# Copper oxide under a pad: must the contacts be equally spaced?

**Lecturer:** Take a cuprous oxide film of thickness $h$ on copper. It grows between pad contacts as

$$\frac{dh}{dt}=a\,e^{-h/b},$$

and each contact removes a thickness $d$ instantaneously. The contacts are spaced by a time $T$. The quantity we want is the steady thickness just after a contact, $h_0$.

**Student:** The growth rate depends on the thickness. How do you get a steady value without following the whole growth curve?

**Lecturer:** Use $u=e^{h/b}$ instead of $h$. Then

$$\frac{du}{dt}=\frac{u}{b}\frac{dh}{dt}=\frac{a}{b},$$

so $u$ rises linearly in time. During one gap it gains $A=aT/b$. Removing $d$ from $h$ multiplies $u$ by $q=e^{-d/b}$. If $u_n$ is the value after contact $n$, then

$$u_{n+1}=q\,(u_n+A).$$

Setting $u_{n+1}=u_n=u_0$ gives

$$u_0=\frac{qA}{1-q}=\frac{aT/b}{e^{d/b}-1},\qquad h_0=b\ln\frac{aT/b}{e^{d/b}-1}.$$

A deviation from $u_0$ is multiplied by $q<1$ at each contact, so the film settles to this value.

**Student:** The logarithm can be negative. A film can't have negative thickness.

**Lecturer:** That supplies the condition. We need $u_0\ge 1$, which is $d\le b\ln(1+aT/b)$. At equality the contact just reaches the metal. If $d$ is larger, a film of post-contact thickness $h$ changes over one cycle by

$$b\ln\!\left(1+A e^{-h/b}\right)-d\;\le\; b\ln(1+A)-d\;<\;0,$$

as long as the contact leaves some oxide. The film therefore loses at least a fixed amount per cycle until a contact bares the metal. From bare metal it regrows by $b\ln(1+A)<d$, so each later contact bares the metal again.

**Student:** Put numbers in.

**Lecturer:** The setting has $b$ = 0.3 nm, $d$ = 0.1 nm and $T$ = 1 ms. The growth constant is not given, so I use an assumed $a$ = 1000 nm/s. The model then has $aT/b$ = 3.33 and $h_0$ = 0.639 nm.

## Where equal spacing enters

**Student:** My objection is to $T$. Why should every gap between contacts be the same?

**Lecturer:** Find the line that uses it.

**Student:** The growth law doesn't. Neither does the factor $q$. It must be $u_{n+1}=u_n$.

**Lecturer:** Yes. That step needs the same gain $A$ in every cycle. With randomly varying gaps no single thickness repeats, and "steady" must refer to a probability distribution of post-contact thicknesses. Let the gaps be

$$T_n=T(1+c\,\xi_n),$$

where the $\xi_n$ are independent, identically distributed and bounded, with mean 0 and variance 1. Then $T$ is the mean gap and $c$ is the standard deviation of the gaps divided by their mean. I take $c$ small enough that all gaps are positive, with a lower bound above zero. The removal $d$ stays the same at each contact.

**Student:** Then I'd keep the formula and read $T$ as the mean gap. Isn't that enough?

**Lecturer:** It is enough for the mean of $u$. The recursion is now

$$u_{n+1}=q\,[u_n+A(1+c\,\xi_n)].$$

Write $\langle\cdot\rangle$ for the average over contacts in the stationary state. Averaging both sides gives $\langle u\rangle=q(\langle u\rangle+A)$, hence $\langle u\rangle=u_0$. But the thickness is $h=b\ln u$, and the logarithm is concave. Jensen's inequality gives

$$\langle h\rangle=b\,\langle\ln u\rangle\le b\ln\langle u\rangle=h_0.$$

At fixed mean gap, irregular spacing cannot raise the mean post-contact thickness.

**Student:** Does that use the film staying on the metal?

**Lecturer:** It does. The recursion holds when a contact has at least a thickness $d$ to remove. I assume that for now, and we'll find the condition for it below.

## A tempting shortcut

**Student:** To get the size, I'd put $T_n$ into the formula for $h_0$ and average. The logarithm gives

$$b\,\langle\ln(1+c\,\xi)\rangle\approx-\frac{b c^2}{2}.$$

Is that the correction?

**Lecturer:** No. Your calculation gives each gap the thickness that would result if that gap were repeated until the film settled. The film in our model meets a newly drawn gap each time. It carries a memory of several gaps, and their deviations partly cancel.

**Student:** How many gaps does it remember?

**Lecturer:** Iterate the recursion backwards. The contribution of the starting film dies out as a power of $q$, leaving

$$\frac{u_n}{u_0}=1+cY,\qquad Y=\sum_{j=0}^{\infty}w_j\,\xi_{n-1-j},\qquad w_j=(1-q)\,q^j.$$

The weights $w_j$ sum to 1. The latest gap has weight $1-q$, which is 0.283 in the setting, and each earlier gap has a weight smaller by the factor $q$.

**Student:** So the film responds to a weighted average of past gaps.

**Lecturer:** And that average fluctuates less than a single gap. Because the $\xi_n$ are independent, the cross terms vanish:

$$\langle Y\rangle=0,\qquad \langle Y^2\rangle=\sum_{j=0}^{\infty}w_j^2=\frac{(1-q)^2}{1-q^2}=\frac{1-q}{1+q}=\tanh\frac{d}{2b}.$$

An equal-weight average of $N$ independent $\xi_n$ would have variance $1/N$. The effective number of remembered gaps is therefore

$$N=\coth\frac{d}{2b},$$

which is 6.06 here.

## The first correction

**Student:** Now the logarithm can be expanded?

**Lecturer:** Yes, for small $c$. Since the $\xi_n$ are bounded and the weights sum to 1, $Y$ is bounded too. Thus

$$\ln(1+cY)=cY-\frac{c^2Y^2}{2}+O(c^3).$$

The linear term averages to zero. The first correction is

$$\boxed{\;\langle h\rangle-h_0=-\frac{b\,c^2}{2}\tanh\frac{d}{2b}+O(c^3)\;}$$

**Student:** Where did $a$ go? A faster-growing oxide should matter.

**Lecturer:** It matters for $h_0$. Changing $a$ multiplies every $u_n$ by the same factor in the stationary state, which adds the same amount to every $h_n$. The difference $\langle h\rangle-h_0$ is unaffected. The mean gap $T$ drops out for the same reason, provided $c$ is held fixed.

**Student:** Can I recover my shortcut in some limit?

**Lecturer:** Let $d/b$ grow, with $aT/b$ large enough to keep the film on the metal. Then $q\to0$, the weight of the latest gap tends to 1, and the correction tends to $-bc^2/2$. That is your expression. In the opposite limit, $d/b\to0$, the hyperbolic tangent approaches $d/(2b)$ and the correction becomes $-c^2d/4$. Small bites average over many gaps.

## How large is it here?

**Student:** The setting gives $b$, $d$ and $T$, but not $c$.

**Lecturer:** So the setting fixes the coefficient: the shift is $-c^2$ times 0.0248 nm. To get a definite size, I choose a model in which each gap is either $T(1-c)$ or $T(1+c)$, with equal probability, and an assumed $c$ = 0.5. The gaps are then 0.500 ms and 1.50 ms. For this model $\xi=\pm1$, which has the required mean and variance.

**Student:** And the correction?

**Lecturer:** The boxed formula gives −0.00619 nm. Relative to the model's $h_0$, its magnitude is 0.969 percent. Your shortcut, also to second order, would have given −0.0375 nm, too large in magnitude by the factor $N$.

**Student:** The expansion was for small $c$. Why should I trust the second-order term at this value?

**Lecturer:** We can calculate the full mean for the two-gap model. There $|Y|\le1$, so for $c<1$ the series of $\ln(1+cY)$ converges. The odd powers of $Y$ average to zero because the two signs of $\xi$ are equally likely. With $m_{2r}=\langle Y^{2r}\rangle$,

$$\langle h\rangle-h_0=-b\sum_{r=1}^{\infty}\frac{c^{2r}}{2r}\,m_{2r}.$$

**Student:** So you need all the even moments of $Y$.

**Lecturer:** They follow one from another. From one contact to the next, $Y$ becomes $(1-q)\,\xi+qY$, with the new $\xi$ independent of the old $Y$. Taking the power $2r$ and averaging in the stationary state gives

$$(1-q^{2r})\,m_{2r}=\sum_{j=0}^{r-1}\binom{2r}{2j}(1-q)^{2r-2j}q^{2j}\,m_{2j},\qquad m_0=1.$$

All the moments are positive, so the shift is negative, in agreement with Jensen's inequality. Since $|Y|\le1$, the moments do not increase with $r$, and the terms beyond $r=6$ add up to at most $b\,m_{12}\,c^{14}/[14(1-c^2)]$ in magnitude. This is less than a thousandth of the shift here. The sum through $r=6$ gives −0.00652 nm. The second-order result differs from it by less than a tenth of the full shift.

## The mean is not the whole film

**Student:** Then does the assumption matter at all? The mean moves by less than a twentieth of $h_0$.

**Lecturer:** The thickness after an individual contact varies more. To first order in $c$, $h-h_0=bcY$, so the standard deviation is

$$\sigma_h=b\,c\,\sqrt{\tanh\frac{d}{2b}}.$$

That is 0.0610 nm here, larger than the magnitude of the mean shift. The spread starts at order $c$, while the mean shift starts at order $c^2$.

**Student:** Could a run of short gaps expose the copper even though the mean looks safe?

**Lecturer:** That is the condition we postponed. In the two-gap model $Y$ lies between $-1$ and $1$, so the stationary post-contact thickness lies between

$$h_0+b\ln(1-c)\quad\text{and}\quad h_0+b\ln(1+c).$$

The lower end is approached after a long run of short gaps. The stationary film stays on the metal through every sequence if that lower end is not negative:

$$d\le b\ln\!\left[1+\frac{(1-c)\,aT}{b}\right].$$

This is the original condition with the mean gap replaced by the shortest gap.

**Student:** Does the example pass?

**Lecturer:** Yes. The lower end is 0.431 nm and the upper end is 0.761 nm. With the other parameters held fixed, the condition is met up to $c$ = 0.881.

The mean thickness stays close to $h_0$ as the gaps become more unequal, while the lower end of the stationary range falls ever more steeply towards bare metal. The curves show the two ends of the range and the mean, from the sum through $r=6$, against $c$ in the two-gap model. Held fixed are $b$ = 0.3 nm, $d$ = 0.1 nm, the mean gap $T$ = 1 ms and the assumed $a$ = 1000 nm/s.

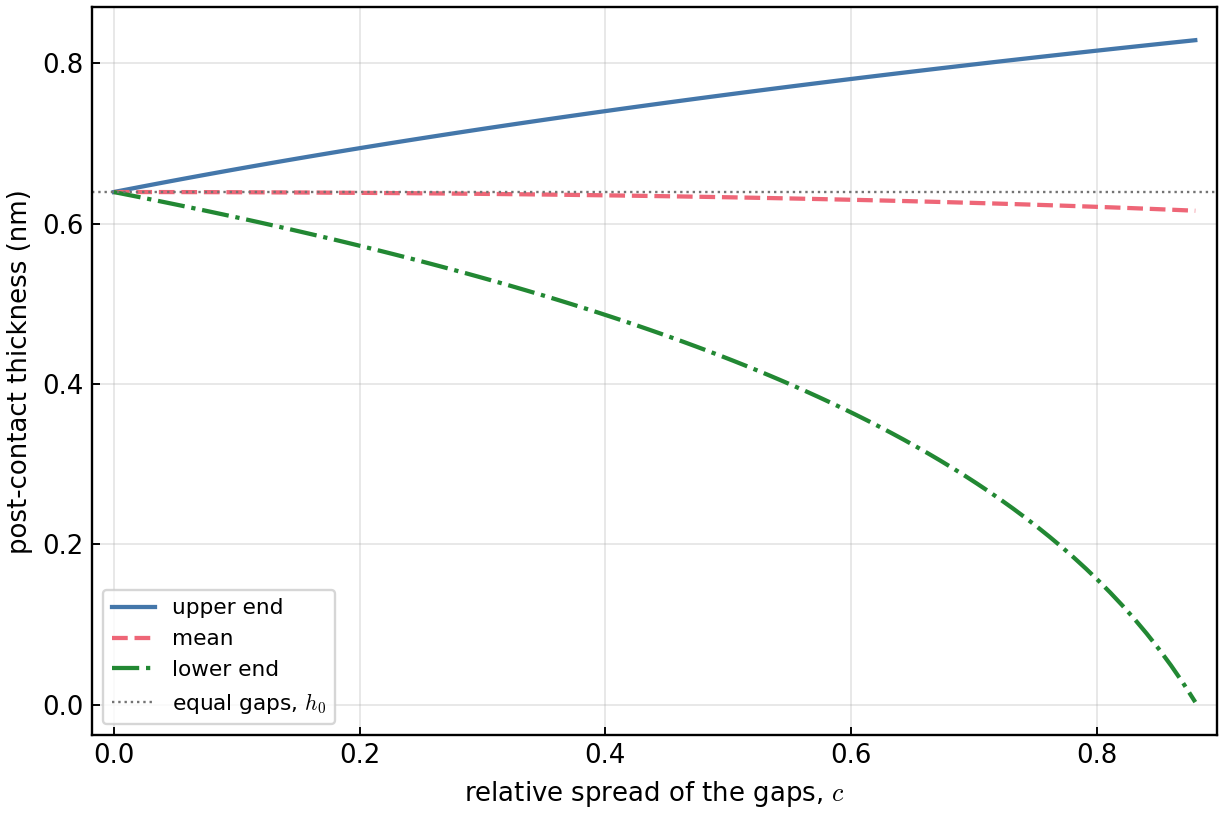

**Student:** Suppose $c$ is beyond that limit, but still below 1. Does each contact then bare the metal?

**Lecturer:** Not if the equal-gap condition holds strictly. A sufficiently long run of short gaps does bare the metal, and in an unending sequence of independent gaps such a run occurs with probability 1. But a long gap starting from bare metal grows more than $d$, so the next contact leaves oxide. Baring is then intermittent. The recursion must be stopped at $u=1$ whenever a contact reaches the metal, and the boxed correction no longer follows from our derivation.

## What happens to the removal rate?

**Student:** One last objection. If the mean film is thinner, it should grow faster. Don't irregular contacts raise the oxide removal rate?

**Lecturer:** Count oxide over $M$ contacts. If none bares the metal, the contacts remove $Md$. Growth must supply that amount plus the change in film thickness from start to finish. The change is bounded, so divided by $M$ it tends to zero. By the law of large numbers, the elapsed time divided by $M$ tends to $T$. The long-run removal rate, in oxide thickness per time, is therefore

$$\frac{d}{T},$$

or 100 nm/s, with equal or unequal gaps.

**Student:** But the growth rate is larger on a thinner film. Where does the extra growth go?

**Lecturer:** There is no extra growth on average. In a stationary state the mean growth per gap must equal $d$. From a given starting thickness $h$, the growth in a gap of length $T_n$ is

$$b\ln\!\left(1+\frac{aT_n}{b}e^{-h/b}\right),$$

which is concave in $T_n$. Varying the gap about its mean therefore reduces the average growth from that thickness. The distribution of film thickness shifts until the mean growth again balances the removal.

**Student:** So equal spacing fixes a single repeating thickness. Without it, the mean of $e^{h/b}$ survives, the mean of $h$ drops at order $c^2$, and the shortest gap decides whether the metal is protected through every sequence.

**Lecturer:** And the removal rate stays at $d/T$ as long as that protection holds. The model's results, side by side, are:

| Post-contact quantity | Value (nm) |
|---|---:|
| Thickness for equal gaps, $h_0$ | 0.639 |
| Mean shift, second order in $c$ | −0.00619 |
| Mean shift, full two-gap average | −0.00652 |
| Standard deviation, first order in $c$ | 0.0610 |
| Lower end of the stationary range | 0.431 |
| Upper end of the stationary range | 0.761 |